Atomic hydrogen at a silica-coated holder

How does the H density at a silica-coated holder in a diamond CVD reactor respond when one condition changes? Answer each prompt before reading on.

The model

A source fixes the H density at nₛ on a plane a distance L from the flat holder, where the density is n₀. The atoms are dilute in still H₂ at uniform temperature T and pressure p. There is no gas-phase loss, and L far exceeds the mean free path. In the steady state, Fick's law with diffusivity D gives the flux toward the holder:

J = D(nₛ − n₀)/L.

At the surface take a Maxwell distribution with drift u = J/n₀, kept to first order. The drift multiplies the distribution by 1 + muw/(kT), where m is the atomic mass, w the velocity toward the holder and k Boltzmann's constant. Integration over w > 0 gives the incident flux n₀v/4 + J/2, with mean speed v = √(8kT/(πm)).

A fraction g of incident atoms recombines, so J = g(n₀v/4 + J/2), or J = gvn₀/[4(1 − g/2)]. Equating the two expressions for J gives

r = n₀/nₛ = 1/(1 + Da), with Da = gvL/[4D(1 − g/2)].

If a change multiplies the Damköhler number Da by f, the new ratio r′ obeys

r′/r = (1 + Da)/(1 + fDa) = 1/[1 + (f − 1)(1 − r)].

Thus f − 1 sets the sign, and the existing drop 1 − r weights the response.

Take T = 1000 K, p = 3 kPa, L = 10 mm and m = 1.008 amu. Assume g = 0.001 for the coating, independent of T and p, and D = 500 cm²/s, scaling as T^(3/2)/p. All results belong to this model: v = 4580 m/s, Da = 0.229 and r = 0.813.

1. Wear doubles g. Predict: does r halve?

A stronger sink lowers r, but the initial drop is only 18.7%, so r should fall by less than half. With f = 2(1 − g/2)/(1 − g) = 2.001, we find r′ = 0.686, a fall of 15.7%.

2. L is halved. Predict the sign and the largest possible gain.

A shorter path eases resupply, so r rises. Since r′ cannot exceed 1, the gain is limited to 1/r − 1 = 22.9%. With f = 1/2, r′ = 0.897, a rise of 10.3%.

3. The pressure doubles at fixed source mole fraction. Predict: do r and n₀ move together?

D halves, so f = 2 and r falls by 15.7%. But the ideal-gas density nₛ doubles, outweighing that fall: n₀ rises by a factor of 1.69.

4. T rises to 1250 K at fixed pressure and source mole fraction. Predict: do faster impacts or faster diffusion win?

Diffusion wins, because Da ∝ v/D ∝ 1/T. With f = 0.800, r rises by 3.9%. However, nₛ ∝ 1/T as well, so n₀ falls by 16.9%.

5. The coating is lost, exposing a surface with assumed g = 0.1. Predict: does the flux grow in proportion to g?

It cannot, because J = (Dnₛ/L)(1 − r) can grow at most by the factor 1/(1 − r) = 5.36. Now Da = 24.1 and r′ = 0.0398. Although g is 100 times larger, J grows only by a factor of 5.15, while n₀ falls by a factor of 20.4.

Compared with the density ratio r, which keeps falling toward zero as g grows, the scaled flux JL/(Dnₛ) = 1 − r levels off at its diffusion limit of 1; both are plotted for T = 1000 K, p = 3 kPa and L = 10 mm. The curves cross at Da = 1, where g = 0.0044. The coating lies to the left, where surface recombination mainly limits the flux, and the exposed surface far to the right, where a larger g lowers n₀ but adds little to J.

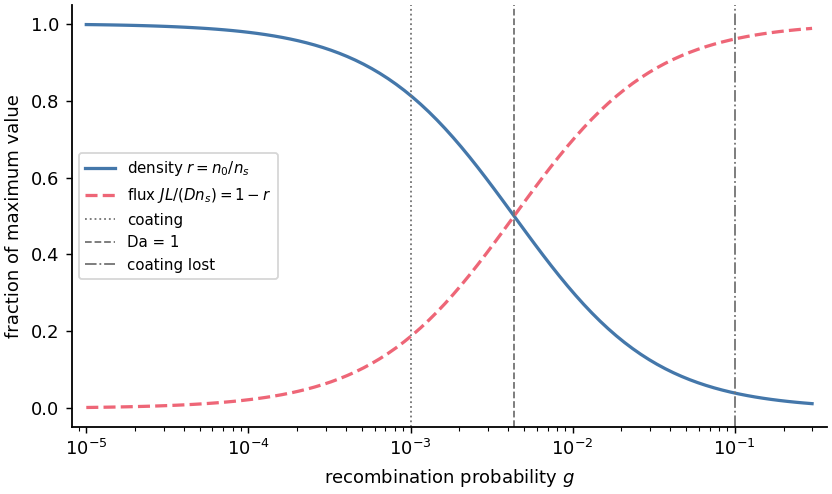

